# Corrected, uncorrected and half-counterpoise convergence to the basis-set limit

**Problem.** A dimer AB is computed at fixed geometry in basis sets of cardinal number $X$. Find which of the counterpoise-corrected, uncorrected and half-counterpoise interaction energies lies closest to the basis-set limit, and how extrapolation changes their errors. Evaluate a model of the hydrogen fluoride dimer.

## 1. Errors and bracketing

Subscripts name the system and superscripts the basis. The monomers keep their geometries in the dimer, and binding energies are negative:

$$E_{\rm unc}=E_{AB}^{AB}-E_A^{A}-E_B^{B},\qquad E_{\rm CP}=E_{AB}^{AB}-E_A^{AB}-E_B^{AB}.$$

We assume that both converge to the same $E_\infty$, the limit of the chosen level of theory, and that the superposition error $\delta=E_{\rm CP}-E_{\rm unc}$ is positive.

With errors $e=E-E_\infty$, we have $e_{\rm unc}=e_{\rm CP}-\delta$. The estimate $E_w=wE_{\rm CP}+(1-w)E_{\rm unc}$, with $0\le w\le1$, therefore has the error

$$e_w=e_{\rm CP}-(1-w)\delta. \tag{1}$$

The bracket $E_{\rm unc}<E_\infty<E_{\rm CP}$ means $e_{\rm unc}<0<e_{\rm CP}$, so it holds if and only if

$$0<e_{\rm CP}<\delta.$$

Under this condition the half-counterpoise error obeys $\lvert e_{1/2}\rvert<\delta/2$.

## 2. Dimensional analysis

The two energies form one dimensionless ratio, $r=e_{\rm CP}/\delta$, and (1) becomes $e_w/\delta=r-(1-w)$. The bracket is $0<r<1$, where the weight $w=1-r$ cancels the error.

In units of $\delta$, the absolute errors of the corrected, half and uncorrected values are the distances from $r$ to $0$, $1/2$ and $1$. The crossovers lie at the midpoints: **the corrected value is closest for $r<1/4$, the half value for $1/4<r<3/4$, and the uncorrected value for $r>3/4$.**

- For $\lvert r\rvert\ll1-w$, write $e_w=-(1-w)\delta\,[1-r/(1-w)]$. Superposition dominates and the estimate overbinds.
- For $\lvert r\rvert\gg1$, write $e_w=e_{\rm CP}[1-(1-w)/r]$. The weight enters at relative order $1/r$.

## 3. Scaling with the basis

Treat $X$ as continuous and assume power laws with positive $a,b,p,q$:

$$e_{\rm CP}=a(2/X)^p,\qquad \delta=b(2/X)^q.$$

Then $r=r_2(X/2)^s$, with $r_2=a/b$ and $s=q-p$. For $s\ne0$, $r$ reaches a value $c>0$ at

$$X_c=2\,(c/r_2)^{1/s}. \tag{2}$$

Scaling $a$ and $b$ together moves no crossover.

- **Positive $s$.** As $X$ grows, the closest estimate passes from corrected to half to uncorrected, and the bracket is lost at $X_1$. For $w<1$, $e_w$ crosses zero at $r=1-w$. Since $X\,de_w/dX=-p\,e_{\rm CP}+q(1-w)\delta$, it then peaks at $r=(1-w)q/p$ and finally decays as $X^{-p}$.
- **Negative $s$.** The order is reversed, and the bracket holds for $X>X_1$. For $w<1$, $e_w$ finally decays as $X^{-q}$, more slowly than $e_{\rm CP}$.
- **Small $\lvert s\rvert$.** Expansion gives $r=r_2[1+s\ln(X/2)+O(s^2)]$. Crossovers with $c\ne r_2$ recede to zero or infinity. At $s=0$ and $r_2<1$, one weight cancels the error at every $X$.
- **Large $\lvert s\rvert$.** Here $X_c=2[1+\ln(c/r_2)/s+O(s^{-2})]$, so the crossovers merge at $X=2$.

## 4. Extrapolation

Let $L[f]=\sum_i\lambda_i f(X_i)$, with $\sum_i\lambda_i=1$ and the same fixed coefficients for every series. Linearity gives

$$L[E_{\rm CP}]-L[E_{\rm unc}]=L[\delta],\qquad L[E_w]-E_\infty=L[e_{\rm CP}]-(1-w)L[\delta]. \tag{3}$$

Extrapolation thus commutes with the correction.

For two points $X<Y$, put $\rho=Y/X$ and $t=\ln\rho$. The rule that removes a term $X^{-n}$, with $n>0$, is

$$L[f]=\frac{\rho^nf(Y)-f(X)}{\rho^n-1}.$$

A term decaying with exponent $k>0$ has $f(X)=\rho^kf(Y)$, so

$$L[f]=g_kf(Y),\qquad g_k=\frac{\rho^n-\rho^k}{\rho^n-1}.$$

Expanding in $t$, $n$ or $\rho^{-n}$, with the other parameters fixed, gives:

| Regime | $g_k$ |
|---|---|
| $\rho\to1$ | $(1-k/n)[1+kt/2+O(t^2)]$ |
| $\rho\to\infty$ | $(1-\rho^{k-n})[1+\rho^{-n}+O(\rho^{-2n})]$ |
| $n\to0$ | $-(\rho^k-1)/(nt)+(\rho^k+1)/2+O(n)$ |
| $n\to\infty$ | $1-(\rho^k-1)\rho^{-n}+O(\rho^{-2n})$ |

The factor $g_k$ is below $1$ and changes sign at $k=n$. Extrapolation shrinks a term when $g_k>-1$, that is, when

$$k<k_*=\frac{\ln(2\rho^n-1)}{t}.$$

This threshold is $2n-n^2t+O(t^2)$ for small $t$ and approaches $n+(\ln2)/t$ for large $t$.

## 5. Model hydrogen fluoride dimer

Represent the CCSD(T)-F12 errors by the assumed parameters $a$ = 0.3 kJ/mol, $b$ = 1.5 kJ/mol, $p$ = 4 and $q$ = 6. All numbers below belong to this model. Errors in the table are in J/mol.

| $X$ | $r$ | $e_{\rm CP}$ | $e_{1/2}$ | $e_{\rm unc}$ | Closest | Bracket |
|---|---|---|---|---|---|---|
| 2 | 0.200 | 300.00 | -450.00 | -1200.00 | corrected | yes |
| 3 | 0.450 | 59.26 | -6.58 | -72.43 | half | yes |
| 4 | 0.800 | 18.75 | 7.03 | -4.69 | uncorrected | yes |
| 5 | 1.25 | 7.68 | 4.61 | 1.54 | uncorrected | no |

Equation (2) gives $X_{1/4}$ = 2.24, $X_{3/4}$ = 3.87 and $X_1$ = 4.47. The uncorrected error vanishes at $X_1$ and rises again to a maximum at $X$ = 5.48.

The crossovers given by (2) appear when the three absolute errors are plotted against $X$ on a logarithmic scale, with $a$ = 0.3 kJ/mol, $b$ = 1.5 kJ/mol, $p$ = 4 and $q$ = 6 held fixed. The lowest curve belongs to the corrected value below $X_{1/4}$, to the half value between $X_{1/4}$ and $X_{3/4}$, and to the uncorrected value beyond. The corrected error falls steadily, while the other two dip sharply where they change sign, the half-counterpoise error at $X$ = 3.16 and the uncorrected error at $X_1$.

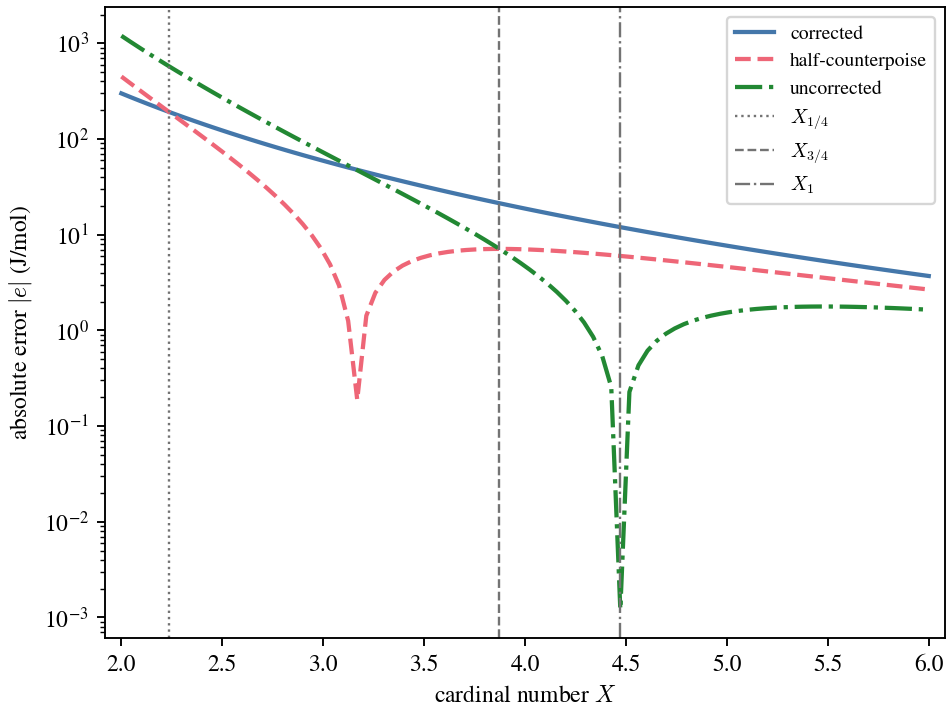

Now extrapolate from $X=3$ and $Y=4$.

**With $n=p$,** the corrected error vanishes. Since $q$ exceeds $k_*$ = 5.81, the superposition term grows in magnitude and changes sign: $g_q$ = −1.14 and $L[\delta]$ = −26.7 J/mol. By (3), the uncorrected value lies 26.7 J/mol above the limit, farther away than before extrapolation. The half value lies 13.3 J/mol above it.

**With $n=q$,** $L[\delta]=0$ and all three estimates coincide. They share the error $g_p\,e_{\rm CP}(4)$ = 9.98 J/mol. The difference between the extrapolated corrected and uncorrected values therefore does not bound their distance from the basis-set limit.